# How thick is the crosslinked skin on a novolac resist after a 254 nm flood exposure?

**Question.** I am modelling a novolac resist film that gets a flood exposure at 254 nm, so that the light crosslinks it from the top down. I know the incident dose, the absorption coefficient and the film thickness. How do I get the thickness of the hardened skin? When I double the dose in my model, the thickness doesn't double. What law does it follow, and what dose hardens the film all the way through?

---

**Answer.** The skin thickness is the depth at which the local dose has dropped to the gelation dose. The dose falls exponentially with depth, so the thickness grows as the logarithm of the incident dose:

$$s=\frac{1}{\alpha}\ln\frac{D_0}{D_g}\qquad\text{for}\qquad D_g\le D_0\le D_g e^{\alpha d}.$$

Here $D_0$ is the incident dose, $D_g$ the gelation dose, $\alpha$ the absorption coefficient and $d$ the film thickness. Below this range there is no skin, and above it $s=d$. The six problems below build this up and then put numbers in.

**Conventions and premises.** Depth $z$ runs downward from the top surface, $z=0$. A dose is energy per area crossing a plane parallel to the surface. The coefficient $\alpha$ belongs to the natural exponential, and it is the same at all depths and at all times during the exposure. The light enters at normal incidence, is not scattered, and is reflected neither at the top nor at the substrate. The film keeps its thickness $d$, and each crosslink forms at the depth where its photon was absorbed.

## Problem 1: What dose reaches depth $z$?

The lamp delivers an irradiance $I_0(t)$ that may drift with time. Find the local dose $D(z)$ and the energy absorbed per volume.

**Solution.** A layer of thickness $dz$ removes the fraction $\alpha\,dz$ of the light that enters it:

$$\frac{\partial I}{\partial z}=-\alpha I\quad\Rightarrow\quad I(z,t)=I_0(t)\,e^{-\alpha z}.$$

The exponential doesn't depend on time, so it comes out of the time integral:

$$D(z)=\int I(z,t)\,dt=D_0e^{-\alpha z},\qquad D_0=\int I_0(t)\,dt.$$

The drift of the lamp has dropped out, and the incident dose $D_0$ is all that remains of the exposure history.

The energy absorbed per volume is the loss of dose per depth,

$$u(z)=-\frac{dD}{dz}=\alpha D(z).$$

As a check, integrating $u$ from the surface to depth $z$ gives $D_0(1-e^{-\alpha z})$, which is the incident dose minus the dose that gets through.

## Problem 2: Where does a sharp gelation dose come from?

The resin has $n$ chains per volume, each with $N\ge 3$ repeat units. Each absorbed photon makes $\varphi$ crosslinks on average, and $\varphi$ is constant up to the gel point. A crosslink joins two units on different chains. Units are crosslinked independently with probability $q$, partners are random, and the links form no closed loops. Find the local dose at which a network without end appears.

**Solution.** Start from one chain and follow its links outward.

- The first chain has $N$ units, so it leads to $Nq$ neighbours on average.
- Each neighbour has used one unit for the link we arrived by. Its other $N-1$ units lead to $(N-1)q$ new chains on average.

The expected number of chains in the connected cluster is therefore a geometric series:

$$1+Nq\sum_{j=1}^{\infty}\big[(N-1)q\big]^{j-1}=\frac{1+q}{1-(N-1)q}\qquad\text{for }(N-1)q<1.$$

It diverges at

$$q_g=\frac{1}{N-1}.$$

By the Galton–Watson theorem for branching processes, the cluster continues without end with a positive probability when $(N-1)q>1$, and with probability zero when $(N-1)q\le1$. That is the sharp threshold: a gel exists on one side of $q_g$ and not on the other.

Now convert $q$ to a dose. With photon energy $hc/\lambda$, Problem 1 gives $\alpha D\lambda/(hc)$ absorbed photons per volume. Multiplying by $\varphi$ gives crosslinks per volume. Each crosslink occupies two of the $nN$ units per volume, so

$$q=\frac{2\varphi\alpha D\lambda}{hc\,nN}.$$

Setting $q=q_g$ yields

$$D_g=\frac{hc}{\lambda}\,\frac{nN}{2(N-1)\,\varphi\,\alpha}.$$

The linear relation between $q$ and $D$ is used up to $D_g$ and no further. Beyond that dose the model needs one more premise: further exposure doesn't bring $q$ back down to $q_g$.

## Problem 3: How thick is the skin?

Apply the criterion of Problem 2 separately at each depth. Call the part of the film that contains a gel the skin, and find its thickness $s$ for any incident dose.

**Solution.** A depth belongs to the skin if $D_0e^{-\alpha z}>D_g$. The left side decreases with $z$, so the depths that satisfy this form one continuous layer starting at the top surface. Its lower boundary lies where

$$D_0e^{-\alpha s}=D_g\quad\Rightarrow\quad s=\frac1\alpha\ln\frac{D_0}{D_g}.$$

There are two limits to respect:

- If $D_0\le D_g$, even the top surface has not gelled, so $s=0$.
- If the formula gives more than $d$, the whole film has gelled, so $s=d$.

All three cases fit in one line:

$$s=\min\!\left\{d,\ \max\!\left[0,\ \frac1\alpha\ln\frac{D_0}{D_g}\right]\right\}.$$

The gel reaches the substrate when $\alpha s=\alpha d$, which takes the dose

$$D_{\text{full}}=D_g\,e^{\alpha d}.$$

## Problem 4: What does more dose buy?

Find the gain in thickness when the dose is doubled, the dose needed to double the thickness, and the growth rate under a constant irradiance $I_0$. Stay in the range where the skin exists and has not reached the substrate.

**Solution.** Differentiating the result of Problem 3 gives

$$\frac{ds}{dD_0}=\frac{1}{\alpha D_0}.$$

Integrating from $D_0$ to $2D_0$,

$$\Delta s=\frac1\alpha\int_{D_0}^{2D_0}\frac{dD}{D}=\frac{\ln2}{\alpha}.$$

This is why your thickness doesn't simply double. Each doubling of the dose adds the same step, whatever the thickness already is.

To double the thickness itself, the logarithm has to double, so the ratio to the gelation dose has to be squared:

$$\frac{D_0'}{D_g}=\left(\frac{D_0}{D_g}\right)^2.$$

For a constant irradiance, $D_0=I_0t$. The skin appears at $t_g=D_g/I_0$, and from then on

$$s(t)=\frac1\alpha\ln\frac{t}{t_g},\qquad \frac{ds}{dt}=\frac{1}{\alpha t}.$$

The growth rate at a given time $t$ doesn't contain $I_0$. A lamp twice as bright halves $t_g$, which puts the skin ahead by $\ln2/\alpha$, and after that both skins grow at the same rate.

## Problem 5: Does a more transparent resist get a thicker skin?

Vary $\alpha$ at a fixed wavelength and fixed $D_0$, while $n$, $N$ and $\varphi$ stay the same. Which $\alpha$ gives the thickest skin in a film thick enough to hold it?

**Solution.** It is tempting to read $s\propto1/\alpha$ off the formula, but $D_g$ also depends on $\alpha$. By Problem 2, what stays fixed is the absorbed energy per volume at the gel point,

$$u_g=\alpha D_g=\frac{hc}{\lambda}\,\frac{nN}{2(N-1)\varphi}.$$

Written with $u_g$, the thickness and its slope are

$$s=\frac1\alpha\ln\frac{\alpha D_0}{u_g},\qquad \frac{ds}{d\alpha}=\frac{1}{\alpha^2}\left(1-\ln\frac{\alpha D_0}{u_g}\right).$$

The slope is positive for $\alpha D_0/u_g<e$ and negative beyond, so there is a single maximum:

$$\alpha^*=\frac{e\,u_g}{D_0},\qquad s^*=\frac{1}{\alpha^*}=\frac{D_0}{e\,u_g}.$$

Since $\alpha D_0/u_g=D_0/D_g$, the answer depends on where you start. If $D_0>e\,D_g$, a slightly more transparent resist gets a thicker skin. If $D_g<D_0<e\,D_g$, it gets a thinner one, because too few photons are absorbed per volume.

## Problem 6: Your film at 254 nm

Take a model novolac film of thickness $d=$ 1000 nm, exposed at 254 nm with a constant irradiance of 0.01 W/cm² to a dose of 0.8 J/cm². The resin parameters are assumed, round values:

| Assumed parameter | Value |
|---|---|
| absorption coefficient $\alpha$ | 0.005 nm⁻¹ |
| chains per volume $n$ | 0.6 nm⁻³ |
| repeat units per chain $N$ | 10 |
| crosslinks per absorbed photon $\varphi$ | 0.05 |

Find the skin thickness, the effect of other doses, the dose for a skin of 500 nm, and the dose that gels the whole film.

**Solution.** All results here belong to this model film, since they rest on the assumed parameters.

**Gelation dose.** The photon energy is $hc/\lambda=$ 4.88 eV. Problem 2 then gives $D_g=$ 0.104 J/cm².

**Skin thickness.** The dose ratio is $D_0/D_g=$ 7.67, and the absorption length is $1/\alpha=$ 200 nm. Hence

$s=\dfrac1\alpha\ln\dfrac{D_0}{D_g}=$ **408 nm**.

This is less than $d$, so the skin sits on resist that has not gelled.

**Other doses.** Each doubling adds $\ln2/\alpha=$ 139 nm while the skin is between the two limits:

| $D_0$ (J/cm²) | $\ln(D_0/D_g)/\alpha$ (nm) | skin $s$ (nm) |
|---|---|---|
| 0.05 | −147 | 0 |
| 0.20 | 130 | 130 |
| 0.40 | 269 | 269 |
| 0.8 | 408 | 408 |
| 1.60 | 546 | 546 |
| 20 | 1050 | 1000 |

In the first row the logarithm is negative and the surface has not gelled. In the last row the formula exceeds the film thickness, so the film thickness is the answer.

**Dose for a chosen skin.** Solving for the dose gives $D_0=D_ge^{\alpha s}$. A skin of 500 nm takes 1.27 J/cm².

**Gelling the whole film.** The required dose is $D_{\text{full}}=D_ge^{\alpha d}=$ 15.5 J/cm², which is 19.3 times the dose you started with.

Cutting the logarithm off at zero and at the film thickness, as in Problem 3, gives the skin thickness $s$ plotted here against the incident dose $D_0$ on a logarithmic axis, with $\lambda=$ 254 nm, $d=$ 1000 nm and the resin parameters of the table held fixed. There is no skin up to $D_g$. From there $s$ rises along a straight line, so equal dose ratios add equal thicknesses, until it levels off at $d$ when the dose reaches $D_{\text{full}}$.

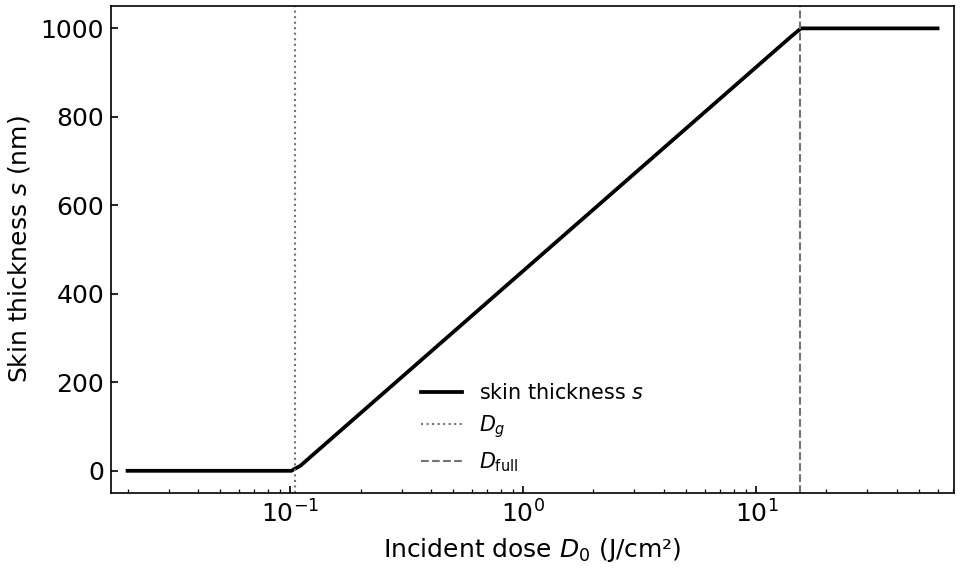

**Exposure times.** The surface gels after 10.4 s, the dose of 0.8 J/cm² is complete after 80 s, and the gel reaches the substrate after 1550 s. The growth rate $1/(\alpha t)$ falls from 19.2 nm/s at the first moment to 2.50 nm/s at the end of the chosen exposure.

**What the assumed yield does.** Halving $\varphi$ doubles $D_g$. The skin at 0.8 J/cm² then loses one step of $\ln2/\alpha$ and comes to 269 nm.

**What the absorption does.** Here $D_0>e\,D_g$, so by Problem 5 a slightly lower $\alpha$ would thicken the skin. With the other resin parameters unchanged, the best value is $\alpha^*=$ 0.00177 nm⁻¹, and it gives a skin of 564 nm at the same dose.

So for your model, calculate $D_g$ first, take the logarithm of $D_0/D_g$, divide by $\alpha$, and cut the result off at zero and at the film thickness.